# Taper and pinch-off depth from steady sidewall deposition

**Geometry.** A long straight trench is etched through a mask opening of width $w$. The cross-section is two-dimensional. The coordinate $x$ runs to the right from the left mask edge, and $z$ runs downward from the top of the substrate. The mask walls are vertical and do not recede. The etch starts at $t=0$ with bare mask walls and a flat floor at $z=0$.

**Premises.**

1. A passivation film grows on each wall, along the normal of the exposed surface, at a constant rate $d>0$ that is the same at every depth and on the mask wall.
2. Film on a wall is not removed, neither from its face nor from its upper end.
3. The exposed floor stays flat and free of film. It moves straight down at the constant net rate $V>0$.
4. Substrate covered by film, or standing as a wall, does not etch.

**Angle convention.** $b$ is the angle between the substrate wall and the vertical, positive when the trench narrows downward. The angle inside the substrate between its wall and the horizontal base is then $\pi/2-b$.

The right wall is the mirror image of the left one, so the left wall is treated and the right wall follows by symmetry.

---

## Problem 1. The wall as a staircase

Divide a time $T<w/(2d)$ into $n$ equal intervals $\tau=T/n$. In each interval let the film grow first, for a time $\tau$, and let the floor etch afterwards, for a time $\tau$. Find the exposed surface and the substrate wall after $k$ intervals.

### Solution

Claim: after $k$ intervals the exposed left wall is one vertical plane at $x=kd\tau$, and the floor lies at $z=kV\tau$.

*Start.* For $k=0$ the exposed wall is the mask wall at $x=0$, and the floor is at $z=0$.

*Step.* Suppose the claim holds for $k$.

- Growth along the normal of a vertical plane is horizontal. The plane moves to $x=(k+1)d\tau$.
- The foot of the new film covers a floor strip of width $d\tau$. By premise 4 this strip no longer etches.
- The remaining floor drops by $V\tau$. This cuts a fresh vertical substrate face at $x=(k+1)d\tau$, flush with the film above it.

Film and fresh face form one vertical plane again, so the claim holds for $k+1$.

The face cut in interval $j$ stays where it was cut. The substrate wall is therefore a staircase:

$$x_j=j\,d\tau\qquad\text{for}\qquad (j-1)V\tau<z\le jV\tau .$$

Each step has width $d\tau$ and height $V\tau$. The exposed film surface is flat, while the substrate behind it is stepped.

---

## Problem 2. The taper angle

Let $n\to\infty$, so that growth and etching act simultaneously. Find the substrate wall $x_s(z)$ and the angle $b$. Show that the order of the two operations within an interval does not matter. Check the result through the area of substrate removed.

### Solution

Take a fixed depth $z$ with $0<z\le VT$. It lies in one band $j$, for which

$$(j-1)d\tau<\frac{d\,z}{V}\le j\,d\tau .$$

Hence

$$0\le x_j-\frac{d\,z}{V}<d\tau .$$

The bound $d\tau=dT/n$ tends to zero, so the wall becomes a straight line:

$$x_s(z)=\frac{d}{V}\,z .$$

Its slope against the vertical gives

$$\boxed{\tan b=\frac{d}{V}}$$

The wall leans toward the middle of the trench, since $x_s$ grows with $z$.

*Order.* If the floor etches first in each interval, face $j$ is cut at $x=(j-1)d\tau$. It then differs from $dz/V$ by at most $d\tau$ in the other direction, and the limit is the same.

*Area check.* Per unit length of trench, the staircase of Problem 1 removes

$$\sum_{j=1}^{n}(w-2jd\tau)\,V\tau=wVT-VdT^2\left(1+\frac1n\right).$$

For $n\to\infty$ this becomes $wVT-VdT^2$. The straight walls give the same area:

$$\int_0^{VT}\left(w-\frac{2d\,z}{V}\right)dz=wVT-VdT^2 .$$

---

## Problem 3. The film on the tapered wall

Find the film thickness at depth $z$ and time $t$, measured horizontally and measured perpendicular to the substrate wall. State how $b$ follows from each measure. Then balance the areas of removed substrate, film and open gap below $z=0$.

### Solution

**Horizontal thickness.** The film surface is the plane $x=dt$, and the substrate wall is $x_s=dz/V$. The difference is

$$\delta(z,t)=d\left(t-\frac zV\right),\qquad 0\le z\le Vt .$$

The bracket is the time since the floor passed depth $z$. The film is a wedge, with thickness $dt$ at the top of the substrate and zero at the floor. Its vertical outer face hides the taper, and stripping the film exposes it.

**Perpendicular thickness.** A point on the film surface lies a horizontal distance $\delta$ from a line inclined by $b$ to the vertical. Its perpendicular distance from that line is

$$\delta_\perp=\delta\cos b .$$

The foot of this perpendicular lies deeper than the point by $\delta\sin b\cos b=(Vt-z)\sin^2 b$. This is at most $Vt-z$, so the foot lies on the wall already cut.

At fixed $z$ the perpendicular thickness grows at the rate $d_\perp=d\cos b$. Therefore

$$\frac{d_\perp}{V}=\tan b\,\cos b=\sin b .$$

The horizontal rate goes with the tangent, and the perpendicular rate goes with the sine. In the boxed result $d$ is the horizontal rate, which is also the rate along the normal of the exposed film surface.

**Areas per unit length.** The two film wedges occupy

$$2\int_0^{Vt}d\left(t-\frac zV\right)dz=Vdt^2 .$$

The open gap is a rectangle of area $(w-2dt)Vt$. Film and gap together give

$$Vdt^2+(w-2dt)Vt=wVt-Vdt^2,$$

which is the removed substrate area of Problem 2.

---

## Problem 4. Pinch-off

Find the time and depth at which the trench closes, and the shape of the cut in the substrate. Then find the depth at which the open gap reaches a given aspect ratio $A$, defined as the depth below $z=0$ divided by the gap width.

### Solution

**Closure.** The two film surfaces lie at $x=dt$ and $x=w-dt$. The gap width is

$$a(t)=w-2dt .$$

It vanishes at $t^*=w/(2d)$. The floor has then reached $z^*=Vt^*$:

$$\boxed{z^*=\frac{wV}{2d}=\frac{w}{2\tan b}}$$

Both film surfaces are vertical planes, so they meet at the same instant at every depth, between the mask walls as well.

**Shape of the cut.** The distance between the substrate walls at depth $z$ is

$$w-2z\tan b=w\left(1-\frac{z}{z^*}\right).$$

The cut is an isosceles triangle with base $w$, height $z^*$ and apex angle $2b$. Its area is $wz^*/2$. The film area of Problem 3 at closure is $Vdt^{*2}=w^2V/(4d)$, which is the same value. The cut is filled with film at that moment.

**Aspect ratio.** When the floor is at depth $z$, the gap width is $w-2z\tan b$. Setting $z=A(w-2z\tan b)$ gives

$$z_A=\frac{w}{1/A+2\tan b}.$$

For $\tan b\to0$ this is $Aw$, the value for vertical walls. For $A\to\infty$ it tends to $w/(2\tan b)=z^*$. Pinch-off is thus the limit of an aspect ratio that grows without bound at finite depth.

$\tan b$ is varied in the plot of the scaled depth $z_A/w$, with $A$ held at 10, 30 and 100, alongside the pinch-off depth $z^*/w$. At small taper each curve of fixed $A$ levels off at the vertical-wall value $A$, while at large taper it approaches the pinch-off line from below. The larger $A$ is, the smaller the taper at which this crossover occurs.

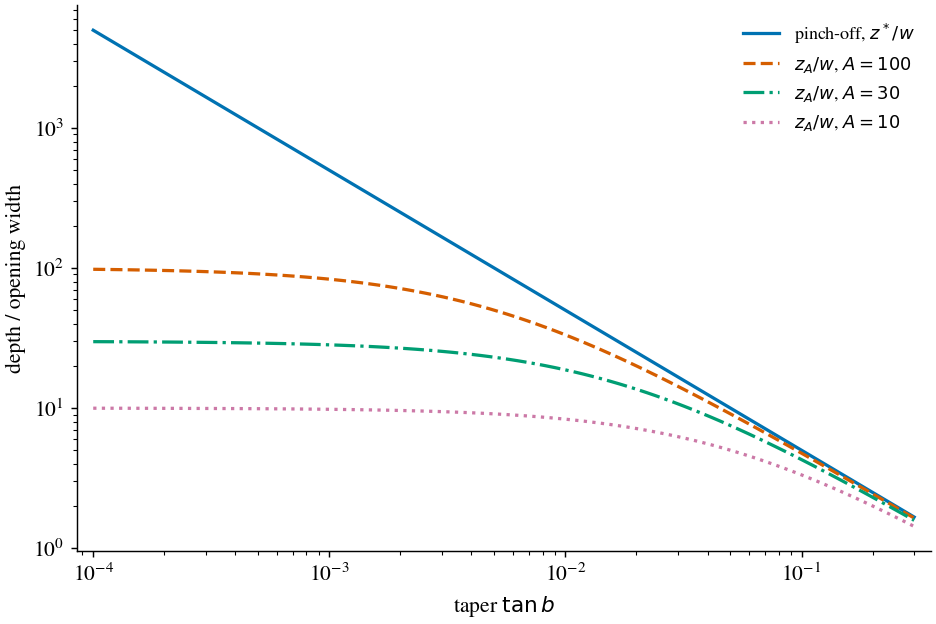

---

## Problem 5. A change of rates and a stop layer

The etch runs through a thickness $H_1$ with rates $d_1,V_1$, and then through a further thickness $H_2$ with rates $d_2,V_2$. Below lies a stop layer that does not etch. The gap stays open throughout. Find the lateral shift of the wall at the stop layer, the effect of continued exposure there, and the closure depth if the second step met no stop layer.

### Solution

**First step.** It lasts $t_1=H_1/V_1$. At its end the exposed walls are vertical planes separated by

$$w_1=w-\frac{2d_1H_1}{V_1}.$$

**Second step.** It starts from vertical walls and a flat floor, as the first step did. The earlier results apply with $w$ replaced by $w_1$ and depth counted from $H_1$. The substrate wall is a broken line with $\tan b_1=d_1/V_1$ above and $\tan b_2=d_2/V_2$ below. The total shift of one wall is

$$\sigma=\frac{d_1H_1}{V_1}+\frac{d_2H_2}{V_2}.$$

**Stop layer.** Once the floor stands still, no new substrate wall is cut. The film continues to thicken, and $\sigma$ does not change. An over-etch of duration $t_o$ at film rate $d_2$ narrows the gap to

$$a_o=w-2\sigma-2d_2t_o .$$

After the film is stripped, the opening at the stop layer is $w-2\sigma$, independent of $t_o$.

**Closure without a stop layer.** Applying Problem 4 to the second step gives

$$z^*_{12}=H_1+\frac{w_1V_2}{2d_2}.$$

For equal rates in both steps, with common values $d$ and $V$, this reduces to

$$H_1+\left(w-\frac{2dH_1}{V}\right)\frac{V}{2d}=\frac{wV}{2d}.$$

---

## Problem 6. Polysilicon gate in HBr/O$_2$

Parallel polysilicon gates are etched in an HBr/O$_2$ plasma. The mask lines are 40 nm wide and the openings between them 60 nm. The polysilicon is 100 nm thick and lies on a gate oxide, which is taken as a stop layer that does not etch. The plasma enters the model through the film rate and the floor rate.

Assumed rates of the model:

| Step | Floor rate $V$ (nm/s) | Film rate $d$ (nm/s) |
|---|---|---|
| Main etch | 2.5 | 0.05 |
| Landing step | 1.0 | 0.04 |

(a) The main etch runs through the whole polysilicon thickness. Find the taper, the gate width at the oxide and the pinch-off depth.

(b) The main etch stops after 80 nm, and the landing step removes the remaining 20 nm. Find the gate width at the oxide.

(c) An over-etch of 20 s follows, with the film rate of the landing step. Find the gap before the film is stripped and the opening after it is stripped.

(d) The gate may be at most 4 nm wider at the oxide than at the top. Find the largest film rate permitted in the landing step if the other rates stay as they are.

### Solution

The trench of the earlier problems is the space between two gates. A trench wall that leans into the space is a gate side that spreads toward its foot. With a shift $\sigma$ on each side, the gate width at the oxide is $L+2\sigma$, where $L$ is the mask line width.

**(a) Main etch alone.** The taper is

$$\tan b=\frac{d_1}{V_1}=0.0200,$$

so $b$ = 1.15 degrees. Over the full thickness each side shifts by 2 nm. The gate is 44 nm wide at the oxide.

The pinch-off depth is

$$z^*=\frac{wV_1}{2d_1}=1500\ \text{nm}.$$

This exceeds the polysilicon thickness, so the floor reaches the oxide before the gap closes. The shift does not contain $w$, whereas $z^*$ is proportional to $w$. At equal rates, a space of half the width would give the same gate foot and half the pinch-off depth.

**(b) Main etch and landing step.** The two contributions to the shift of one side are:

| Step | Thickness (nm) | $b$ (degrees) | Shift per side (nm) |
|---|---|---|---|
| Main etch | 80 | 1.15 | 1.60 |
| Landing step | 20 | 2.29 | 0.800 |

The total is $\sigma$ = 2.40 nm, and the gate is 44.8 nm wide at the oxide. The landing step has the lower film rate of the two, yet it gives the larger angle, because the ratio $d/V$ sets the taper.

Without the oxide, the space would close at a depth of 790 nm, which is less than the depth found in (a).

**(c) Over-etch.** Before stripping, the gap between the film surfaces is

$$a_o=w-2\sigma-2d_2t_o=53.6\ \text{nm}.$$

After stripping, the opening at the oxide is $w-2\sigma$ = 55.2 nm. The over-etch thickens the film and leaves the polysilicon foot in place.

**(d) Permitted film rate.** Let $B$ be the permitted widening. The condition $2\sigma\le B$ reads

$$2\left(\frac{d_1H_1}{V_1}+\frac{d_2H_2}{V_2}\right)\le B .$$

Solving for the film rate of the landing step gives

$$d_2\le\frac{V_2}{H_2}\left(\frac B2-\frac{d_1H_1}{V_1}\right)=0.0200\ \text{nm/s}.$$

The assumed landing rate lies above this bound, so the step as listed breaks the width limit. At the bound, the landing taper is 1.15 degrees.

These values belong to the model with its assumed rates.